\section{How a bolometer film responds to moving and static scatterers}

A model film stands in for the absorber of a hafnium or titanium bolometer. Its electrons are in the normal state at temperature $T_e$, and its phonons are held at $T_L<T_e$. At first every scatterer moves with the lattice. How does the cooling power change if

\begin{enumerate}
\item the mean free path $l$ is halved;
\item a small share of the scattering becomes static, at unchanged $l$;
\item all scattering becomes static, and $l$ is then halved?
\end{enumerate}

And how far does $T_e$ rise if the heating power is doubled?

The model is a degenerate, isotropic free-electron gas with density $n$, mass $m$ and Fermi velocity $v_F$. Scattering is elastic and isotropic at the rate $1/\tau=v_F/l$. Screening keeps the metal neutral. Phonons are three-dimensional longitudinal plane waves with $\omega=sq$ and $s\ll v_F$; transverse modes are left out. The thermal wave number is $q_T=k_BT_e/\hbar s$, and the disordered regime is $q_Tl\ll1$.

\subsection*{Prediction by reasoning}

Neutrality makes the electrons follow the lattice velocity $\dot u$. Scatterers that share this velocity exert no drag on the mean flow. Dissipation then comes from the strain rate, which distorts the Fermi surface during a time $\tau$. More collisions leave less distortion, so halving $l$ should halve the cooling power.

Static scatterers do oppose the mean flow. This friction is proportional to their collision rate, so halving $l$ should nearly double the power if all scatterers are static. Friction acts even on uniform motion, whereas the distortion requires a gradient and carries a factor $(ql)^2$. A static share of order $(q_Tl)^2$ should therefore suffice to change the cooling strongly.

\subsection*{Phonon damping}

Let $\dot\epsilon=\partial_x\dot u$ be the strain rate of a wave along $x$, and let $\mu$ be the cosine of the angle between electron velocity and $x$. In the lattice frame the energy of an electron at the Fermi surface changes at the rate $-mv_F^2\mu^2\dot\epsilon$. The isotropic part, $-mv_F^2\dot\epsilon/3$, is the shift of the Fermi energy that belongs to the changing density. The remainder relaxes in the time $\tau$ and displaces the Fermi surface by
\begin{equation}
\delta E=-mv_F^2\left(\mu^2-\tfrac13\right)\dot\epsilon\,\tau .
\end{equation}
With the density of states for both spins, $N=3n/(mv_F^2)$, the excess energy density is $N\langle\delta E^2\rangle/2$. Its relaxation dissipates $N\langle\delta E^2\rangle/\tau$. The angular average $\langle(\mu^2-1/3)^2\rangle=4/45$ turns this into $(4/15)\,nmv_Fl\,\dot\epsilon^2$.

Let static scatterers contribute $v_F/L$ to the total rate $v_F/l$, so that their share is $\varphi=l/L$. Their friction dissipates $nm\dot u^2v_F/L$. The wave has energy density $\rho\langle\dot u^2\rangle$, where $\rho$ is the mass density, and $\langle\dot\epsilon^2\rangle=q^2\langle\dot u^2\rangle$. The energy decay rate of a phonon is the ratio of dissipated power to energy:
\begin{equation}
\Gamma(q)=B\left(\frac{4}{15}\,l q^2+\frac1L\right),\qquad B=\frac{nmv_F}{\rho},\qquad ql\ll1 .
\label{eq:damping}
\end{equation}

\subsection*{Spectral function, scattering rate and power}

The Eliashberg function is normalised here as $\alpha^2F(\Omega)=\Gamma D/(2\pi N\hbar\Omega)$, with the phonon density of states per volume $D=\Omega^2/(2\pi^2s^3)$. Hence
\begin{equation}
\alpha^2F(\Omega)=\frac{B\,\Omega}{4\pi^3N\hbar s^3}\left(\frac{4l\,\Omega^2}{15s^2}+\frac1L\right).
\end{equation}
Moving scatterers give $l\,\Omega^3$, and static ones give $\Omega/L$. For an electron at the Fermi level, with electrons and phonons both at $T$, the golden rule gives
\begin{equation}
\frac1{\tau_{ep}}=2\pi\int_0^\infty\frac{\alpha^2F(\Omega)\,d\Omega}{\sinh(\hbar\Omega/k_BT)}
=\frac{B}{N\hbar s^3}\left[\frac{\pi^2l}{60s^2}\left(\frac{k_BT}{\hbar}\right)^4+\frac1{8L}\left(\frac{k_BT}{\hbar}\right)^2\right].
\end{equation}

By detailed balance, electrons at $T_e$ drive each mode towards the Bose occupation $n_B(T_e)$ at the rate $\Gamma$. The power per volume that passes from electrons to phonons is therefore
\begin{equation}
P=\int_0^\infty\frac{q^2dq}{2\pi^2}\,\hbar sq\,\Gamma(q)\left[n_B(T_e)-n_B(T_L)\right].
\label{eq:sum}
\end{equation}
Inserting Eq.~\eqref{eq:damping} and using $\int_0^\infty x^5dx/(e^x-1)=8\pi^6/63$ and $\int_0^\infty x^3dx/(e^x-1)=\pi^4/15$ gives
\begin{equation}
P=B\hbar s\left[\frac{16\pi^4}{945}\,l\left(\frac{k_B}{\hbar s}\right)^6(T_e^6-T_L^6)+\frac{\pi^2}{30L}\left(\frac{k_B}{\hbar s}\right)^4(T_e^4-T_L^4)\right].
\label{eq:power}
\end{equation}

\subsection*{Where the disordered laws end}

For moving scatterers and any $x=ql$, Pippard's free-electron result is
\begin{equation}
\Gamma=\frac Bl\left[\frac{x^2\arctan x}{3(x-\arctan x)}-1\right].
\label{eq:pippard}
\end{equation}
For small $x$ the bracket tends to $4x^2/15$, in agreement with Eq.~\eqref{eq:damping}. For large $x$ it tends to $\pi x/6$, so that $\Gamma=\pi Bq/6$ no longer contains $l$. Equation~\eqref{eq:sum} then gives $P\propto T_e^5-T_L^5$. The two limiting forms meet at $x=5\pi/8$. The purely static rate $B/l$ meets the same clean rate at $x=6/\pi$. Both crossings lie at $ql$ of order one, which for thermal phonons means $k_BT\sim\hbar s/l$.

\subsection*{Calculated responses}

The film has the assumed parameters $n=$ 5 × 10²⁸ m$^{-3}$, $v_F=$ 10⁶ m/s, $\rho=$ 10⁴ kg/m$^3$, $s=$ 4000 m/s and $l=$ 5 nm; $m$ is the free-electron mass. The temperatures are $T_e=$ 0.2 K and $T_L=$ 0.1 K.

The scale $\hbar s/(k_Bl)$ is 6.11 K and $q_Tl=$ 0.0327, so the film is in the disordered regime. With moving scatterers alone, Eq.~\eqref{eq:power} gives the reference power $P_0=$ 1230 W/m$^3$. The mode sum with Eq.~\eqref{eq:pippard} gives 0.989 times this value.

For a static share $\varphi$ at unchanged $l$, Eq.~\eqref{eq:power} yields
\begin{equation}
\frac{P}{P_0}=1+\frac{63\,\varphi}{32\pi^2(q_Tl)^2}\;\frac{1-(T_L/T_e)^4}{1-(T_L/T_e)^6}.
\label{eq:ratio}
\end{equation}
The power doubles at $\varphi=$ 0.00564, which confirms the predicted order $(q_Tl)^2$. The responses at fixed temperatures are as follows.

\begin{center}
\begin{tabular}{lll}
Change & Power ratio & Compared with \\ \hline
$l$ halved, all scatterers moving & 0.500 & reference film \\
static share $\varphi=$ 0.02, same $l$ & 4.55 & reference film \\
all scatterers static, same $l$ & 178 & reference film \\
$l$ halved, all scatterers static & 1.99 & static film before halving
\end{tabular}
\end{center}

Added disorder thus weakens the cooling in the moving case and strengthens it in the static case. In the last row the small distortion term, which falls with $l$, keeps the ratio below 2.

The mean free path $l$ is varied in the plot of the cooling power from Eq.~\eqref{eq:power}, with $T_e=$ 0.2 K, $T_L=$ 0.1 K and the static share held at $\varphi=0$, 0.02 or 1. The power rises with $l$ if all scatterers move and falls if all are static. With the small static share it follows the static trend at short $l$ and levels off at longer $l$, where the distortion term catches up.

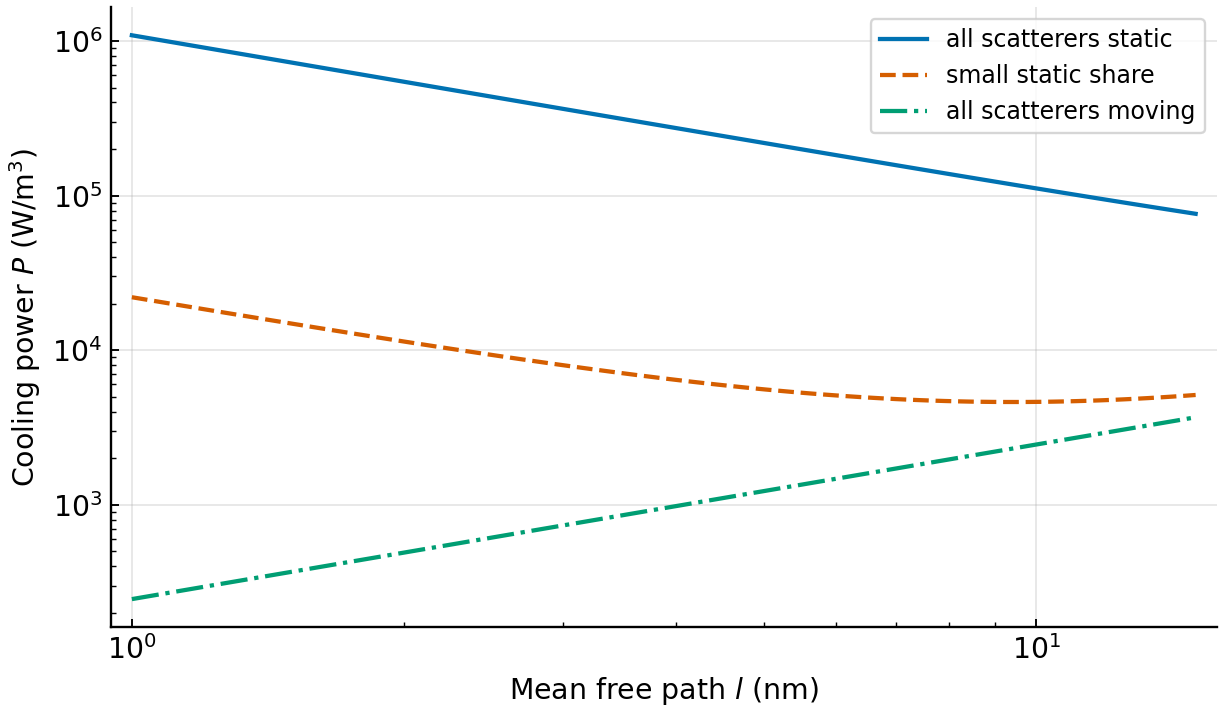

Now let the heating power be doubled, with $T_L$ fixed and phonon emission as the sole cooling path. A sixth-power law needs a smaller fractional rise of $T_e$ than a fourth-power law, so the static film should warm more. With moving scatterers,
\begin{equation}
T_e'=\left(2T_e^6-T_L^6\right)^{1/6},
\end{equation}
which is 0.224 K. For the fully static film, which starts at the same $T_e$ with its own larger heating power, solving Eq.~\eqref{eq:power} with $L=l$ for twice the initial power gives 0.236 K. Static scatterers thus raise the cooling power at a given $T_e$, but they make $T_e$ respond more strongly to a given fractional change of the heating power.